\section*{Regenerative growth rate of a triggering thyristor}

I want the rate at which a four-layer rectifier turns itself on after its trigger has ended. The unknowns are the charges stored in its two bases. I first let each collector current follow its stored charge without delay, which gives a quadratic equation for the rate. Then I solve the diffusion problem in the bases to find what that assumption costs.

\subsection*{Premises and sign conventions}

The layers, from anode to cathode, are p emitter, n base, p base and n emitter. Transistor 1 is the pnp formed by the first three layers, and transistor 2 is the npn formed by the last three. Each base is the collector of the other transistor.

I write $Q_1>0$ for the magnitude of the excess hole charge in the n base and $Q_2>0$ for that of the excess electron charge in the p base. All currents are magnitudes. My premises are these.

\begin{enumerate}
\item Both bases are neutral, so each excess minority charge is matched by an equal excess majority charge.
\item Excess charge recombines in base $i$ at the rate $Q_i/\tau_i$, with a constant lifetime $\tau_i$.
\item The collector currents are $I_{C1}=Q_1/t_1$ and $I_{C2}=Q_2/t_2$, with constant transit times $t_i$.
\item The emitter junctions inject minority carriers into the bases, and no majority carriers leave the bases through them.
\item The middle junction collects all carriers that reach it. It generates none, and its displacement current is neglected, as are the charging currents of the emitter junctions.
\item The trigger is over at $t=0$, and the external circuit lets the current grow.
\end{enumerate}

\subsection*{Charge balance}

I count majority carriers. Electrons enter the n base from the middle junction, where they arrive as the collector current of transistor 2. By premise 4 they do not leave through the anode junction, so they either recombine or add to the stored charge. By neutrality their excess charge is $Q_1$. The same count for holes in the p base gives the second balance:
\begin{equation}
\frac{dQ_1}{dt}=\frac{Q_2}{t_2}-\frac{Q_1}{\tau_1},\qquad
\frac{dQ_2}{dt}=\frac{Q_1}{t_1}-\frac{Q_2}{\tau_2}.
\label{balance}
\end{equation}
The coupling is crossed: the charge in one base feeds the other.

\subsection*{The growth equation}

I abbreviate $g_i=1/\tau_i$ and try $Q_i(t)=q_i e^{st}$. Equation \eqref{balance} becomes
\begin{equation}
(s+g_1)\,q_1=\frac{q_2}{t_2},\qquad (s+g_2)\,q_2=\frac{q_1}{t_1}.
\label{mode}
\end{equation}
If one amplitude vanishes, so does the other. For a nonzero mode I can therefore multiply the two equations and divide by $q_1q_2$:
\begin{equation}
\boxed{\left(s+\frac1{\tau_1}\right)\left(s+\frac1{\tau_2}\right)=\frac1{t_1t_2}}
\label{growth}
\end{equation}

With $s_0=1/\sqrt{t_1t_2}$ the expanded form is $s^2+(g_1+g_2)s+g_1g_2-s_0^2=0$. Its discriminant is $(g_1+g_2)^2-4g_1g_2+4s_0^2=(g_1-g_2)^2+4s_0^2$, hence
\begin{equation}
s_\pm=-\frac{g_1+g_2}{2}\pm\sqrt{\frac{(g_1-g_2)^2}{4}+s_0^2}.
\label{roots}
\end{equation}
Both roots are real, since the radicand is positive. The device therefore does not oscillate in this model. The root $s_-$ is negative.

\subsection*{Condition for growth}

The product of the roots is $s_+s_-=g_1g_2-s_0^2$. As $s_-<0$, the root $s_+$ is positive exactly when $s_0^2>g_1g_2$. In terms of the static current gains $\beta_i=I_{Ci}/I_{Bi}=\tau_i/t_i$ this reads
\begin{equation}
\beta_1\beta_2>1.
\label{threshold}
\end{equation}
With the common-base gains $\alpha_i=\beta_i/(1+\beta_i)$ I find
\begin{equation}
\alpha_1+\alpha_2-1=\frac{\beta_1\beta_2-1}{(1+\beta_1)(1+\beta_2)},
\end{equation}
so \eqref{threshold} is the same condition as $\alpha_1+\alpha_2>1$.

\subsection*{Long lifetimes}

I can bound the growing root without expanding it. For real $d=(g_1-g_2)/2$,
\begin{equation}
s_0\le\sqrt{s_0^2+d^2}\le s_0+|d|.
\end{equation}
The right-hand inequality follows by squaring. Because $(g_1+g_2)/2-|d|$ is the smaller of $g_1$ and $g_2$, subtracting $(g_1+g_2)/2$ throughout gives
\begin{equation}
s_0-\frac{g_1+g_2}{2}\;\le\; s_+\;\le\; s_0-\min(g_1,g_2).
\label{bracket}
\end{equation}
When both lifetimes tend to infinity at fixed transit times, the two bounds meet and
\begin{equation}
s_+\to\frac{1}{\sqrt{t_1t_2}}.
\label{limit}
\end{equation}
The lifetimes must be long compared with $\sqrt{t_1t_2}$, the geometric mean of the transit times. To first order in the recombination rates, \eqref{roots} gives $s_+=s_0-(g_1+g_2)/2$, because $d$ enters the square root quadratically.

\subsection*{Does a trigger excite the growing mode?}

An exponential solution matters if the trigger gives it a nonzero amplitude. For either root $s$ I form the combination
\begin{equation}
u=\frac{Q_1}{t_1}+(s+g_1)\,Q_2 .
\end{equation}
Differentiating and inserting \eqref{balance}, I get
\begin{equation}
\frac{du}{dt}=\frac{s}{t_1}Q_1+\left[\frac1{t_1t_2}-g_2(s+g_1)\right]Q_2 .
\end{equation}
By \eqref{growth} the bracket equals $(s+g_1)(s+g_2)-g_2(s+g_1)=s(s+g_1)$. Thus $du/dt=su$, and each combination evolves by itself: $u_\pm(t)=u_\pm(0)e^{s_\pm t}$.

From \eqref{roots}, $s_++g_1=(g_1-g_2)/2+\sqrt{d^2+s_0^2}>0$. Therefore $u_+(0)>0$ for any nonnegative initial charges that are not both zero. Every such trigger excites the growing mode.

As a definite case I let the trigger leave a charge $Q_g$ in the p base and none in the n base. Then $u_\pm(0)=(s_\pm+g_1)Q_g$. Subtracting the two combinations isolates $Q_2$:
\begin{equation}
Q_2(t)=Q_g\,\frac{(s_++g_1)e^{s_+t}-(s_-+g_1)e^{s_-t}}{s_+-s_-}.
\label{q2}
\end{equation}
The first balance, $Q_2=t_2(dQ_1/dt+g_1Q_1)$, together with $Q_1(0)=0$, is satisfied by
\begin{equation}
Q_1(t)=\frac{Q_g}{t_2}\,\frac{e^{s_+t}-e^{s_-t}}{s_+-s_-}.
\label{q1}
\end{equation}
In the limit of long lifetimes these become $Q_2=Q_g\cosh s_0t$ and $Q_1=Q_g\sqrt{t_1/t_2}\,\sinh s_0t$. Half of the initial charge $Q_g$ then belongs to the growing part of $Q_2$.

The current through the middle junction is $I_A=Q_1/t_1+Q_2/t_2$. By the premises on displacement current it is also the anode current. Once the decaying terms have died out, $I_A$ grows as $e^{s_+t}$ too.

\subsection*{The cost of an instantaneous collector current}

Premise 3 needs a closer look. In the limit \eqref{limit}, $(s_0t_1)(s_0t_2)=1$, so at least one of the factors is 1 or more. In at least one base the charge grows by a factor $e$ or more within one transit time. Slow variation therefore cannot justify premise 3 for both bases, and I replace it by diffusion.

Let each base have uniform doping and composition, width $W$, minority diffusivity $D$ and low injection, so that the excess minority density $p(x,t)$ obeys
\begin{equation}
\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2}-\frac p\tau .
\end{equation}
Here $x=0$ is the emitter edge of the base and $x=W$ the collector edge, where I set $p=0$. A mode with $s>-1/\tau$ is
\begin{equation}
p=Pe^{st}\sinh k(W-x),\qquad k^2=\frac{s+1/\tau}{D}.
\end{equation}
With $q$ the elementary charge and $A$ the area, the stored charge and the collector current are
\begin{equation}
Q=qAPe^{st}\,\frac{\cosh kW-1}{k},\qquad
I_C=-qAD\left.\frac{\partial p}{\partial x}\right|_{x=W}=qADkPe^{st}.
\end{equation}
Their ratio is
\begin{equation}
\frac{I_C}{Q}=\frac{Dk^2}{\cosh kW-1}=\frac{s+1/\tau}{\cosh\theta-1},\qquad \theta=kW .
\label{ratio}
\end{equation}
As $k\to0$ the ratio tends to $2D/W^2$. This identifies the transit time of the charge-control model as $t=W^2/(2D)$, and with it $\theta^2=2t(s+1/\tau)$.

The majority-carrier balances still hold: $(s+g_1)Q_1=I_{C2}$ and $(s+g_2)Q_2=I_{C1}$. I insert \eqref{ratio} on the right of each, multiply them and cancel the common factors:
\begin{equation}
(\cosh\theta_1-1)(\cosh\theta_2-1)=1,\qquad
\theta_i=\sqrt{2t_i\left(s+\frac1{\tau_i}\right)} .
\label{diffusion}
\end{equation}
For $s>-\min(g_1,g_2)$ the left side rises monotonically from zero without bound, so there is one root $s_d$ in that range.

This root lies below $s_+$. The series of the hyperbolic cosine has positive terms, so $\cosh\theta-1>\theta^2/2$ for $\theta>0$. At $s=s_d$ this turns \eqref{diffusion} into
\begin{equation}
t_1t_2(s_d+g_1)(s_d+g_2)<1 .
\end{equation}
The left side increases with $s$ in the range considered and reaches 1 at $s_+$. Hence $s_d<s_+$: for uniform bases, charge control gives an upper bound on the growth rate.

Equal transit times $t$ and infinite lifetimes make this explicit. Then $\cosh\theta=2$ and $s_dt=\tfrac12(\operatorname{arcosh}2)^2=0.867$, against $s_+t=1$ from charge control.

\subsection*{Illustration: a rectifier in a silicon-germanium bipolar process}

I take a model protection thyristor with a silicon n base and a silicon-germanium p base of uniform composition. All its parameters are assumed. The n base has width $W_1=400$ nm, hole diffusivity $D_1=8$ cm$^2$/s and lifetime $\tau_1=5$ ns. The p base has width $W_2=100$ nm, electron diffusivity $D_2=10$ cm$^2$/s and lifetime $\tau_2=1$ ns.

From $t_i=W_i^2/(2D_i)$ I obtain
\begin{equation}
t_1=100\ \text{ps},\qquad t_2=5\ \text{ps}.
\end{equation}
The gains are $\beta_1=50$ and $\beta_2=200$, so condition \eqref{threshold} is met. The long-lifetime formula and the full root \eqref{roots} give
\begin{equation}
s_0=44.7\ \text{ns}^{-1},\qquad s_+=44.1\ \text{ns}^{-1}.
\end{equation}
Recombination thus lowers the charge-control rate by 1.3 per cent.

The diffusion equation \eqref{diffusion}, solved numerically with the same parameters, gives
\begin{equation}
s_d=33.2\ \text{ns}^{-1},
\end{equation}
which is 25 per cent below $s_+$. In this model the delay in the bases reduces the rate more than recombination does.

Replacing premise 3 by diffusion changes the growth rate as plotted here against the n-base width $W_1$, with $s_+$ and $s_d$ both divided by the long-lifetime rate $s_0$ at the same width. The p-base width $W_2=100$ nm, both diffusivities and both lifetimes keep the values assumed above. Recombination alone keeps $s_+$ close to $s_0$, whereas $s_d$ falls further below it as the n base widens.

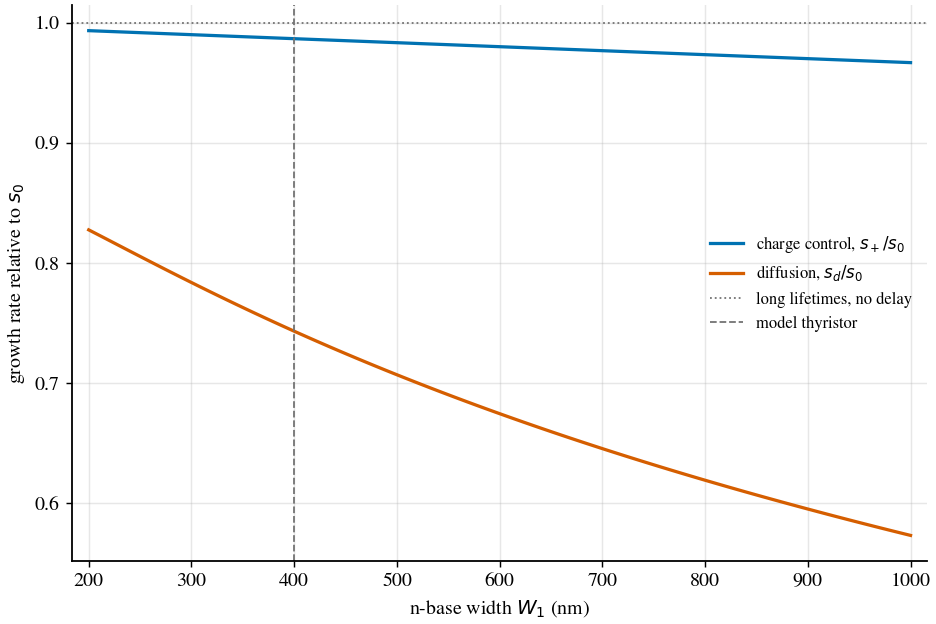

For the growing mode, a rise of the stored charges by a factor of 100 takes $\ln(100)/s_+=104$ ps in charge control and $\ln(100)/s_d=139$ ps with diffusion in the bases.